Cooling-water vibration of an EUV stage: how do MA and MSD respond to scan speed, flow and pump frequency?

QUESTION

I am modelling a wafer stage in the vacuum of an EUV scanner. The water that cools it is the sole disturbance in the model. Each wafer point crosses a slit of uniform intensity and height w = 2 mm at scan speed v = 0.4 m/s.

The position error e along one axis has two uncorrelated parts, whose parameters are all assumed:
• turbulent flow in the hoses: a broadband error of rms value σ = 0.5 nm and corner frequency fc = 40 Hz;
• the pump: a tone of amplitude A = 0.4 nm at f₀ = 200 Hz, with random phase.

What happens to the moving average (MA) and the moving standard deviation (MSD) if I
1. scan slower, at 0.3 m/s,
2. scan faster, at 0.5 m/s,
3. throttle the flow speed to 0.8 of its value, with the pump tone unchanged,
4. shift the pump tone by 40 Hz up or down, with the flow unchanged?

In particular, must a longer averaging time give a smaller MA? I would like to see the signs before the numbers.

ANSWER

No. A longer slit time lowers the MA of your broadband part, but it can raise that of a tone, and your tone sits at a frequency where it does. The signs follow from reading MA and MSD as two complementary filters.

The two filters

Let T = w/v be the slit time. MA is the mean of e over a window of length T, and MSD² is the mean of (e − MA)² over the same window. The error is stationary with zero mean, and its two-sided spectrum S(f) is integrated over all f from −∞ to ∞. I take S to be independent of scan speed.

Averaging over the window is convolution with a box of width T and unit area. The Fourier transform of that box is sinc(fT), where sinc(x) = sin(πx)/(πx). Hence

var(MA) = ∫ S(f) sinc²(fT) df.

Within each window, MSD² equals the mean of e² minus MA². Taking the expectation gives

mean(MSD²) = ∫ S(f) [1 − sinc²(fT)] df.

The two add up to the total variance. A change of T therefore moves variance from one to the other and creates none. Below, "rms MA" and "rms MSD" are the square roots of these two quantities.

Your two disturbances

For the broadband part I take S(f) = σ² fc / [π(f² + fc²)], whose autocorrelation is σ² exp(−2πfc|τ|). Averaging this over all pairs of times in the window gives var(MA) = σ² g(a), with a = 2πfcT and

g(a) = 2 ∫₀¹ (1 − s) e^(−as) ds = 2(a − 1 + e^(−a))/a².

The integral shows that g falls as a grows. The broadband share of MSD² is σ²[1 − g(a)].

The tone has variance A²/2, concentrated at ±f₀. It gives (A²/2) sinc²(f₀T) to var(MA) and the rest to MSD².

At the starting point T = 5 ms, so f₀T = 1. The slit averages over one full period of the tone, which gives nothing to MA and its whole variance to MSD². The broadband part has g = 0.685. Together they give an rms MA of 0.414 nm and an rms MSD of 0.398 nm.

1. Slower scan

Reasoning: T grows, so a grows and the broadband MA falls. The tone leaves its null, so its MA rises from zero. The two signs compete, and the tone's amplitude decides.

Calculation: g drops to 0.615, while sinc²(f₀T) rises to 0.0427. The broadband part wins: rms MA falls by 4.3 % and rms MSD rises by 4.4 %.

The balance tips when (A²/2) sinc²(f₀T) equals the broadband loss σ²(g_old − g_new), that is, at

A* = σ √[2(g_old − g_new)/sinc²(f₀T)] = 0.911 nm.

With a tone stronger than A*, the same slowdown would raise the total MA.

The plot compares the rms MA of the broadband part alone with the total for your tone, A = 0.4 nm, and for a tone three times as strong, as the scan speed varies at fixed w = 2 mm, σ = 0.5 nm, fc = 40 Hz and f₀ = 200 Hz. The three curves meet at 0.4 m/s, where the tone is in its null. At 0.3 m/s the lower two have fallen below that common value, while the curve for the strong tone lies above it.

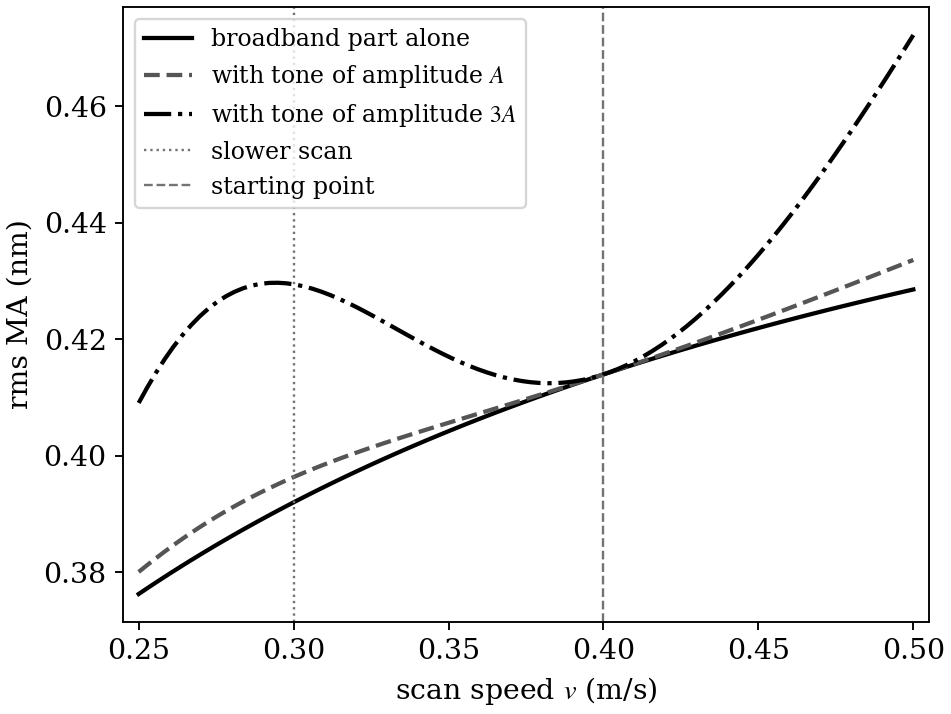

2. Faster scan

Reasoning: T shrinks. The broadband MA rises because a falls, and the tone's MA rises because it leaves its null on the other side. Both signs agree, so MA must rise and MSD must fall, whatever the tone's amplitude.

Calculation: g becomes 0.735 and sinc²(f₀T) becomes 0.0547. Rms MA rises by 4.7 % and rms MSD falls by 5.4 %.

3. Less flow

This needs a scaling assumption. Let the rms force of the turbulence scale as U² and its frequencies as U, where U is the flow speed, and let the stage respond with a constant compliance. Then σ² scales as U⁴ and fc as U.

Reasoning: let U fall to rU, with r < 1. The total broadband variance falls by the factor r⁴. Its spectrum also moves to lower frequencies, which shifts part of what remains from MSD to MA. Broadband MA² therefore falls less than r⁴ suggests, and broadband MSD² falls more.

Both effects have bounds:
• The product a g(a) = 2[1 − (1 − e^(−a))/a] grows with a, so g(ra) lies between g(a) and g(a)/r. Broadband MA² is multiplied by a factor between r⁴ and r³.
• The function 1 − g is concave and starts from zero, so 1 − g(ra) lies between r[1 − g(a)] and 1 − g(a). Broadband MSD² is multiplied by a factor between r⁵ and r⁴.

The tone stays in its null. It adds nothing to MA, but it leaves a floor of A/√2 = 0.283 nm under the rms MSD.

Calculation: the broadband factors are 0.439 for MA², between 0.410 and 0.512, and 0.346 for MSD², between 0.328 and 0.410. With the tone included, rms MA falls by 34 % and rms MSD by 18 %. The floor reverses the order: the broadband MSD falls more than the MA, but the total MSD falls less.

4. Shifted pump tone

Reasoning: the tone starts in a null of sinc², so a shift either way raises MA and lowers MSD. Write the new frequency as f₀(1 ± δ). The sine in sinc has the same magnitude for both signs, and only the denominator differs. The downward shift therefore adds more to MA², by the factor [(1 + δ)/(1 − δ)]².

Calculation: here δ = 0.200 and the factor is 2.25. The upward shift adds 0.00194 nm² to var(MA), and the downward shift adds 0.00438 nm². Rms MA rises by 0.57 % and 1.3 %, respectively.

All cases together (rms MA / rms MSD, in nm)

Starting point: 0.414 / 0.398
Slower scan: 0.396 / 0.416
Faster scan: 0.434 / 0.377
Less flow: 0.274 / 0.327
Tone shifted up: 0.416 / 0.396
Tone shifted down: 0.419 / 0.393

Of these changes, throttling the flow is the one that lowers both quantities, because it removes variance. The changes of scan speed and pump frequency keep the total variance and redistribute it between MA and MSD.